# Local and global master equations for two coupled modes

## 1. Model and premises

Two bosonic modes, $[a_j,a_k^\dagger]=\delta_{jk}$, have the same frequency $\omega$ and exchange quanta with hopping amplitude $g$, where $0<g<\omega$:

$$H=\hbar\omega\,(a_1^\dagger a_1+a_2^\dagger a_2)+\hbar g\,(a_1^\dagger a_2+a_2^\dagger a_1).\tag{1}$$

Mode $j$ is coupled to its own bath of oscillators $b_{jq}$, with real constants $\lambda_{jq}$:

$$H_B=\sum_{j,q}\hbar\nu_{jq}\,b_{jq}^\dagger b_{jq},\qquad V=\hbar\sum_j\,(a_j^\dagger B_j+a_jB_j^\dagger),\qquad B_j=\sum_q\lambda_{jq}b_{jq}.\tag{2}$$

- **P1.** The baths are independent and thermal, with joint state $\rho_B$, temperatures $T_1>T_2>0$ and occupations $n_j(\nu)=1/(e^{\hbar\nu/k_BT_j}-1)$.
- **P2.** The spectral density $\kappa_j(\nu)=2\pi\sum_q\lambda_{jq}^2\,\delta(\nu-\nu_{jq})$ is treated as continuous. It has a constant value $\kappa_j>0$ over a band that contains $\omega\pm g$.
- **P3.** Modes and baths start uncorrelated, $V$ is kept to second order, and the bath correlations decay in a time short compared with the relaxation times of the modes (Born–Markov approximation).
- **P4.** The principal-value (frequency-shift) parts of the bath integrals are dropped.

The current $J$ is the net number of quanta that leave bath 1 per unit time. Further notation:

$$N_j=\langle a_j^\dagger a_j\rangle,\qquad C=\langle a_1^\dagger a_2\rangle,\qquad K=\kappa_1+\kappa_2,\qquad \Delta n(\nu)=n_1(\nu)-n_2(\nu),$$

$$\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12\left(L^\dagger L\rho+\rho L^\dagger L\right).$$

## 2. A bound on the current

The number of quanta on side 1, $Q=a_1^\dagger a_1+\sum_qb_{1q}^\dagger b_{1q}$, commutes with $H_B$, with $V$ and with the first term of $H$. The hopping term gives

$$\frac{d\langle Q\rangle}{dt}=ig\,\langle[a_1^\dagger a_2+a_2^\dagger a_1,\;a_1^\dagger a_1]\rangle=ig\,(C^*-C)=2g\,\mathrm{Im}\,C .$$

When $N_1$ is stationary, the decrease of $\langle Q\rangle$ is the loss of bath 1. With the Cauchy–Schwarz inequality $|C|^2\le N_1N_2$,

$$J=-2g\,\mathrm{Im}\,C,\qquad |J|\le 2g\sqrt{N_1N_2}.\tag{3}$$

This follows from (1) and (2) without P3 or P4. At bounded occupations the stationary current therefore vanishes as $g\to0$.

## 3. The Born–Markov equation

The normal modes $c_s=(a_1+s\,a_2)/\sqrt2$, with $s=\pm$, diagonalise (1):

$$H=\sum_s\hbar\omega_s\,c_s^\dagger c_s,\qquad \omega_\pm=\omega\pm g.$$

Under $H$ each site operator splits into two frequency components:

$$a_j(t)=\sum_sa_{js}\,e^{-i\omega_st},\qquad a_{1s}=\frac{c_s}{\sqrt2},\qquad a_{2s}=\frac{s\,c_s}{\sqrt2}.\tag{4}$$

Since $\langle B_j\rangle=0$, there is no term of first order in $V$. Under P3 the reduced density matrix obeys, in the Schrödinger picture,

$$\dot\rho=-\frac i\hbar[H,\rho]-\frac1{\hbar^2}\int_0^\infty d\tau\;\mathrm{Tr}_B\big[V,[V(-\tau),\rho\otimes\rho_B]\big],$$

where $V(t)$ evolves with $H+H_B$. By P1, correlations between different baths vanish, as do $\langle BB\rangle$ and $\langle B^\dagger B^\dagger\rangle$. There remain

$$\langle B_j(\tau)B_j^\dagger\rangle=\int\frac{d\nu}{2\pi}\,\kappa_j(\nu)\,[n_j(\nu)+1]\,e^{-i\nu\tau},\qquad \langle B_j^\dagger(\tau)B_j\rangle=\int\frac{d\nu}{2\pi}\,\kappa_j(\nu)\,n_j(\nu)\,e^{i\nu\tau}.$$

Expanding the double commutator gives one term per bath, $\dot\rho=-\frac i\hbar[H,\rho]+\mathcal L_1\rho+\mathcal L_2\rho$, with

$$\mathcal L_j\rho=\int_0^\infty d\tau\,\Big\{\langle B_j(\tau)B_j^\dagger\rangle\,[a_j(-\tau)\rho,\,a_j^\dagger]+\langle B_j^\dagger(\tau)B_j\rangle\,[a_j^\dagger(-\tau)\rho,\,a_j]\Big\}+\text{h.c.}\tag{5}$$

Insert (4) and use $\int_0^\infty e^{i\Omega\tau}d\tau=\pi\delta(\Omega)+i\,\mathcal P(1/\Omega)$. P4 removes the principal value $\mathcal P$. The delta function sets $\nu=\omega_s$ and, by P2, leaves the factor $\kappa_j/2$. With $n_{js}=n_j(\omega_s)$,

$$\mathcal L_j\rho=\frac{\kappa_j}2\sum_s\Big\{(n_{js}+1)\,[a_{js}\rho,\,a_j^\dagger]+n_{js}\,[a_{js}^\dagger\rho,\,a_j]\Big\}+\text{h.c.}\tag{6}$$

The coupling $V$ exchanges quanta one for one. The current out of bath 1 is thus the rate at which $\mathcal L_1$ adds quanta to the modes:

$$J=\mathrm{Tr}\big[(a_1^\dagger a_1+a_2^\dagger a_2)\,\mathcal L_1\rho\big].\tag{7}$$

## 4. Stationary current of the Born–Markov equation

Define $\bar n_j=(n_{j+}+n_{j-})/2$, $\eta_j=(n_{j+}-n_{j-})/2$ and $A_j=\sum_sn_{js}a_{js}$. By (4),

$$A_1=\bar n_1a_1+\eta_1a_2,\qquad A_2=\bar n_2a_2+\eta_2a_1 .$$

The sum over $s$ in (6) is then $[(a_j+A_j)\rho,a_j^\dagger]+[A_j^\dagger\rho,a_j]$. Cyclicity of the trace gives $\mathrm{Tr}(O[X\rho,Y])=\langle[Y,O]X\rangle$, and the conjugate term contributes $\langle X^\dagger[O,Y^\dagger]\rangle$. For $O=a_k^\dagger a_l$ the commutators are $[a_j^\dagger,O]=-\delta_{jl}a_k^\dagger$ and $[a_j,O]=\delta_{jk}a_l$. The terms containing $A_j$ combine into commutators, which are numbers:

$$\mathrm{Tr}(a_k^\dagger a_l\,\mathcal L_j\rho)=\frac{\kappa_j}2\Big\{\delta_{jl}\big([A_j,a_k^\dagger]-\langle a_k^\dagger a_j\rangle\big)+\delta_{jk}\big([a_l,A_j^\dagger]-\langle a_j^\dagger a_l\rangle\big)\Big\}.$$

Add the Hamiltonian motion, $\dot a_1=-i\omega a_1-iga_2$ and $\dot a_2=-i\omega a_2-iga_1$. The second moments form a closed set:

$$\begin{aligned}\dot N_1&=\kappa_1(\bar n_1-N_1)+2g\,\mathrm{Im}\,C,\\ \dot N_2&=\kappa_2(\bar n_2-N_2)-2g\,\mathrm{Im}\,C,\\ \dot C&=-ig\,(N_1-N_2)-\tfrac12KC+\tfrac12(\kappa_1\eta_1+\kappa_2\eta_2).\end{aligned}\tag{8}$$

So $\kappa_j$ is the damping rate of the occupation of mode $j$, and (7) reads $J=\kappa_1(\bar n_1-N_1)$.

Let $u_1,u_2,z$ be the differences in $N_1,N_2,C$ between two solutions of (8). The terms in $g$ cancel in

$$\frac d{dt}\big(u_1^2+u_2^2+2|z|^2\big)=-2\kappa_1u_1^2-2\kappa_2u_2^2-2K|z|^2 .$$

Every solution therefore tends to the same stationary one.

Set the derivatives in (8) to zero. The $\eta_j$ are real, so the imaginary part of the third equation gives $\mathrm{Im}\,C=-2g(N_1-N_2)/K$. The first two equations then give

$$J=\kappa_1(\bar n_1-N_1)=\frac{4g^2}{K}(N_1-N_2)=\kappa_2(N_2-\bar n_2).\tag{9}$$

The middle expression equals $-2g\,\mathrm{Im}\,C$, as (3) requires. Divide each expression by its rate and add, so that $N_1$ and $N_2$ cancel:

$$\bar n_1-\bar n_2=J\left(\frac1{\kappa_1}+\frac K{4g^2}+\frac1{\kappa_2}\right)=J\,\frac{K\,(4g^2+\kappa_1\kappa_2)}{4g^2\kappa_1\kappa_2}.$$

The Born–Markov current is

$$J_{\rm BM}=\frac{4g^2\kappa_1\kappa_2}{K\,(4g^2+\kappa_1\kappa_2)}\,(\bar n_1-\bar n_2).\tag{10}$$

## 5. The local equation

**Local approximation.** Omit the hopping inside the memory integral (5), so that $a_j(-\tau)\to a_je^{i\omega\tau}$, and keep it in $[H,\rho]$.

Each bath is then sampled at the single frequency $\omega$. In (6), $n_{js}$ becomes $n_j\equiv n_j(\omega)$, and $\sum_sa_{js}=a_j$. Using $[L\rho,L^\dagger]+\text{h.c.}=2\mathcal D[L]\rho$,

$$\dot\rho=-\frac i\hbar[H,\rho]+\sum_j\kappa_j\Big\{(n_j+1)\,\mathcal D[a_j]+n_j\,\mathcal D[a_j^\dagger]\Big\}\rho.\tag{11}$$

This is a Lindblad equation whose jump operators act on single sites. Its moments obey (8) with $\bar n_j\to n_j$ and $\eta_j\to0$. The steps leading to (10) are unchanged and give

$$\boxed{J_{\rm L}=\frac{4g^2\kappa_1\kappa_2\,(n_1-n_2)}{(\kappa_1+\kappa_2)(4g^2+\kappa_1\kappa_2)}}\tag{12}$$

By (9), the occupations are $N_1=n_1-J_{\rm L}/\kappa_1$ and $N_2=n_2+J_{\rm L}/\kappa_2$.

## 6. The global equation

Return to (6) and expand the second operator of each commutator as well, $a_j=\sum_{s'}a_{js'}$. In the interaction picture with respect to $H$, the terms with $s'=s$ are constant and those with $s'\ne s$ oscillate as $e^{\pm2igt}$.

**Secular approximation.** Take $\kappa_1,\kappa_2\ll2g$ and replace the oscillating terms by their time average, zero.

Since $\mathcal D[a_{js}]=\tfrac12\mathcal D[c_s]$ for both baths, and likewise for the adjoints,

$$\dot\rho=-\frac i\hbar[H,\rho]+\sum_{j,s}\frac{\kappa_j}2\Big\{(n_{js}+1)\,\mathcal D[c_s]+n_{js}\,\mathcal D[c_s^\dagger]\Big\}\rho.\tag{13}$$

This is a Lindblad equation whose jump operators act on the normal modes.

Let $N_s=\langle c_s^\dagger c_s\rangle$ and $S=\langle c_+^\dagger c_-\rangle$. The dissipator $\mathcal D[c_s]$ contributes $-N_s$ to $\dot N_s$, and $\mathcal D[c_s^\dagger]$ contributes $N_s+1$. Their contributions to $\dot S$ are $-S/2$ and $+S/2$. Hence

$$\dot N_s=\sum_j\frac{\kappa_j}2\,(n_{js}-N_s),\qquad \dot S=\left(2ig-\tfrac12K\right)S .$$

The stationary values are

$$N_s=\frac{\kappa_1n_{1s}+\kappa_2n_{2s}}K,\qquad S=0.\tag{14}$$

The total number operator is also $\sum_sc_s^\dagger c_s$, so (7) becomes $J=\sum_s\tfrac12\kappa_1(n_{1s}-N_s)$. From (14), $n_{1s}-N_s=\kappa_2(n_{1s}-n_{2s})/K$. Therefore

$$\boxed{J_{\rm G}=\sum_{s=\pm}\frac{\kappa_1\kappa_2\,\big[n_1(\omega+sg)-n_2(\omega+sg)\big]}{2(\kappa_1+\kappa_2)}=\frac{\kappa_1\kappa_2}K\,(\bar n_1-\bar n_2)}\tag{15}$$

## 7. Where the two currents agree

Define $\chi$ by

$$1+\chi=\frac{\Delta n(\omega+g)+\Delta n(\omega-g)}{2\,\Delta n(\omega)} .$$

Dividing (15) by (10), and (10) by (12), isolates the effect of each approximation:

$$\frac{J_{\rm G}}{J_{\rm BM}}=1+\frac{\kappa_1\kappa_2}{4g^2},\qquad \frac{J_{\rm BM}}{J_{\rm L}}=1+\chi,\qquad \frac{J_{\rm G}}{J_{\rm L}}=\left(1+\frac{\kappa_1\kappa_2}{4g^2}\right)(1+\chi).\tag{16}$$

To bound $\chi$, write $\Delta n$ as the integral of the temperature derivative of the Bose function:

$$\Delta n(\nu)=\int_{T_2}^{T_1}\frac{f(x)}{4T}\,dT,\qquad f(x)=\frac x{\sinh^2(x/2)},\qquad x=\frac{\hbar\nu}{k_BT}.$$

Differentiating $f$ twice gives

$$\frac{f''}f=1+\frac3{2\sinh^2(x/2)}-\frac2x\coth\frac x2 .$$

For $x>0$, $\sinh(x/2)>x/2$ and $\coth(x/2)>2/x$. These give the upper bound $f''/f<1+6/x^2-4/x^2=1+2/x^2$. Replacing $2/x$ by the larger $\coth(x/2)$ gives the lower bound $f''/f>1/[2\sinh^2(x/2)]>0$.

Each derivative with respect to $\nu$ brings a factor $\hbar/k_BT$. Since $f>0$ and $T\ge T_2$ under the integral,

$$0<\frac{\Delta n''(\nu)}{\Delta n(\nu)}<\frac2{\nu^2}+\left(\frac\hbar{k_BT_2}\right)^2 .$$

So $\Delta n$ is positive and convex, $\chi>0$, and $J_{\rm L}<J_{\rm BM}<J_{\rm G}$. In the Taylor expansion of $\chi$ the odd powers of $g$ cancel:

$$\chi=\frac{g^2\,\Delta n''(\omega)}{2\,\Delta n(\omega)}+O(g^4),\qquad \frac{g^2\,\Delta n''(\omega)}{2\,\Delta n(\omega)}<\left(\frac g\omega\right)^2+\frac12\left(\frac{\hbar g}{k_BT_2}\right)^2.\tag{17}$$

By (16) and (17), under P1–P4 the local and global currents agree in the window

$$\boxed{\kappa_1,\kappa_2\ll g\ll\omega,\;k_BT_2/\hbar}\tag{18}$$

Their relative difference is of second order in the small ratios, and their common value is $\kappa_1\kappa_2(n_1-n_2)/K$.

## 8. The limit of vanishing hopping

Let $g\to0$ at fixed $\kappa_j$. Equation (12) gives

$$J_{\rm L}=\frac{4g^2}K\,(n_1-n_2)+O(g^4),\qquad N_j\to n_j .$$

The local current vanishes, in accord with (3), and each mode takes the occupation of its own bath. Equation (15) gives instead

$$J_{\rm G}\to\frac{\kappa_1\kappa_2}K\,(n_1-n_2)>0.\tag{19}$$

To compare this with (3), express the site moments through the normal modes:

$$N_{1,2}=\tfrac12(N_++N_-)\pm\mathrm{Re}\,S,\qquad C=\tfrac12(N_+-N_-)-i\,\mathrm{Im}\,S .$$

The global state (14) thus has

$$N_1=N_2=N_{\rm G}\equiv\frac{\kappa_1\bar n_1+\kappa_2\bar n_2}K,\qquad \mathrm{Im}\,C=0 .$$

Two consequences follow.

1. By (3), the current between the sites is $2g\,\mathrm{Im}\,S$: it is carried by the coherence between the normal modes. The secular approximation sets this coherence to zero, so the global state violates the equality in (3) at every $g$. The Born–Markov state has $\mathrm{Im}\,S=J_{\rm BM}/2g$.
2. $N_{\rm G}$ stays finite as $g\to0$, so for small enough $g$ the global current exceeds the bound $2gN_{\rm G}$ set by its own occupations.

The finite limit (19) is therefore wrong: it is a current between two uncoupled systems. It results from using (13) outside its premise $\kappa_j\ll2g$, and by (16) the excess factor over $J_{\rm BM}$ is $1+\kappa_1\kappa_2/4g^2$.

## 9. Illustration: two laser-cooled Ca⁺ ions

Two ions of mass $m$ and charge $e$ sit in separate harmonic wells at equilibrium distance $d$. Consider displacements $x_1,x_2$ along the line joining them, with $|x_j|\ll d$. To second order the Coulomb energy is

$$\frac{e^2}{4\pi\varepsilon_0\,(d+x_2-x_1)}\simeq\frac{e^2}{4\pi\varepsilon_0}\left[\frac1d-\frac{x_2-x_1}{d^2}+\frac{(x_2-x_1)^2}{d^3}\right].$$

The trap forces balance the linear term. The terms in $x_j^2$ are included in $\omega$, which is held fixed as $d$ varies. The coupling that remains is $-e^2x_1x_2/(2\pi\varepsilon_0d^3)$.

Choose the phases so that $x_1=x_0(a_1+a_1^\dagger)$ and $x_2=-x_0(a_2+a_2^\dagger)$, with $x_0=\sqrt{\hbar/2m\omega}$. The coupling becomes $\hbar g\,(a_1+a_1^\dagger)(a_2+a_2^\dagger)$, with

$$g=\frac{e^2}{4\pi\varepsilon_0\,m\,\omega\,d^3}.\tag{20}$$

Take $g\ll\omega$ and drop $a_1a_2$ and $a_1^\dagger a_2^\dagger$, which oscillate at $2\omega$ (rotating-wave approximation). This leaves (1).

Let $m$ = 40 amu and $\omega/2\pi$ = 1 MHz. The cooling light on each ion is modelled as a bath obeying P1–P4, with assumed rates $\kappa_1$ = 200 s⁻¹ and $\kappa_2$ = 400 s⁻¹ and assumed occupations $n_1$ = 5 and $n_2$ = 0.5. The results below belong to this model. From $k_BT_j=\hbar\omega/\ln(1+1/n_j)$, the bath temperatures are $T_1$ = 0.263 mK and $T_2$ = 0.0437 mK.

Equations (20), (12) and (15) give the following values, with currents in quanta per second.

| $d$ (µm) | $g$ (s⁻¹) | $J_{\rm L}$ (s⁻¹) | $J_{\rm G}$ (s⁻¹) | $J_{\rm G}/J_{\rm L}$ | bound $2gN_{\rm G}$ (s⁻¹) |
|---|---|---|---|---|---|
| 50 | 4420 | 599.4 | 600.0 | 1.001 | 1.77 × 10⁴ |
| 100 | 553 | 563.1 | 600.0 | 1.065 | 2210 |
| 200 | 69.1 | 115.6 | 600.0 | 5.189 | 276 |
| 400 | 8.64 | 2.230 | 600.0 | 269.1 | 34.6 |

The first row lies in the window (18): $\kappa_2/g$ = 0.090, $g/\omega$ = 7.0 × 10⁻⁴ and $\hbar g/k_BT_2$ = 7.7 × 10⁻⁴. There the two currents differ by 0.102 %. The local approximation contributes $\chi$ = 5.0 × 10⁻⁷ to this difference, below the bound 7.9 × 10⁻⁷ from (17).

The secular factor in (16) reaches 2 at $4g^2=\kappa_1\kappa_2$, that is at $d$ = 158 µm. In the last two rows, beyond this distance, $J_{\rm G}$ exceeds the bound (3). As $d$ grows further, $J_{\rm L}$ falls as $d^{-6}$, while $J_{\rm G}$ tends to the spurious value (19) of 600 quanta per second.

The plot below shows $J_{\rm L}$, $J_{\rm G}$ and the bound $2gN_{\rm G}$ against $d$, with $\omega$, $\kappa_j$ and $n_j$ held at the values above. The two currents agree at small $d$, but $J_{\rm L}$ has dropped to half of $J_{\rm G}$ at the marked distance of 158 µm and falls steeply beyond it. The global current stays flat and, close to this distance, crosses the bound set by its own occupations.

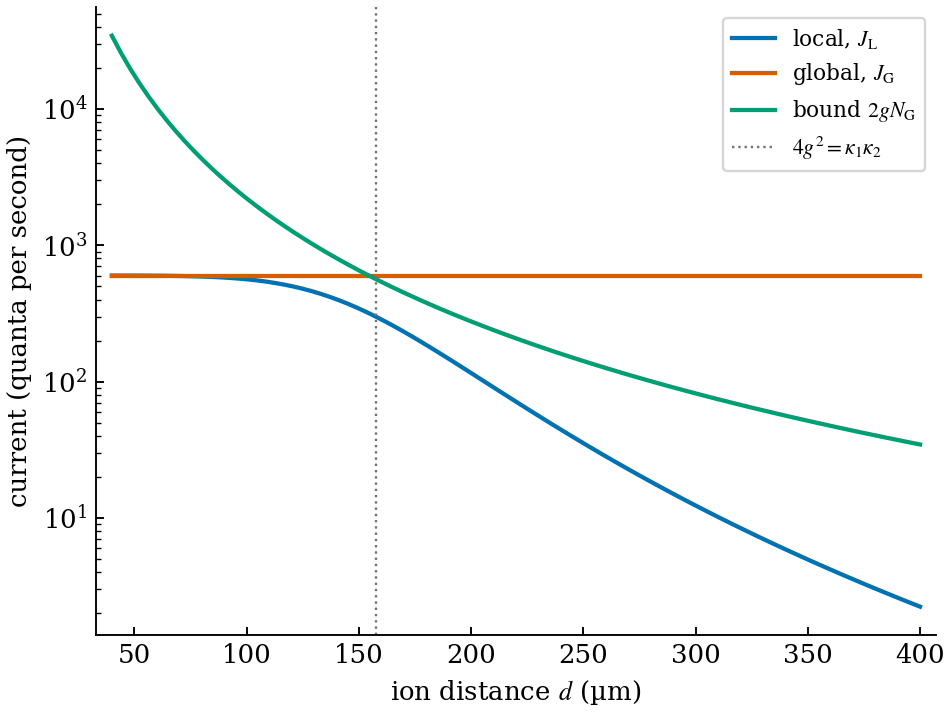

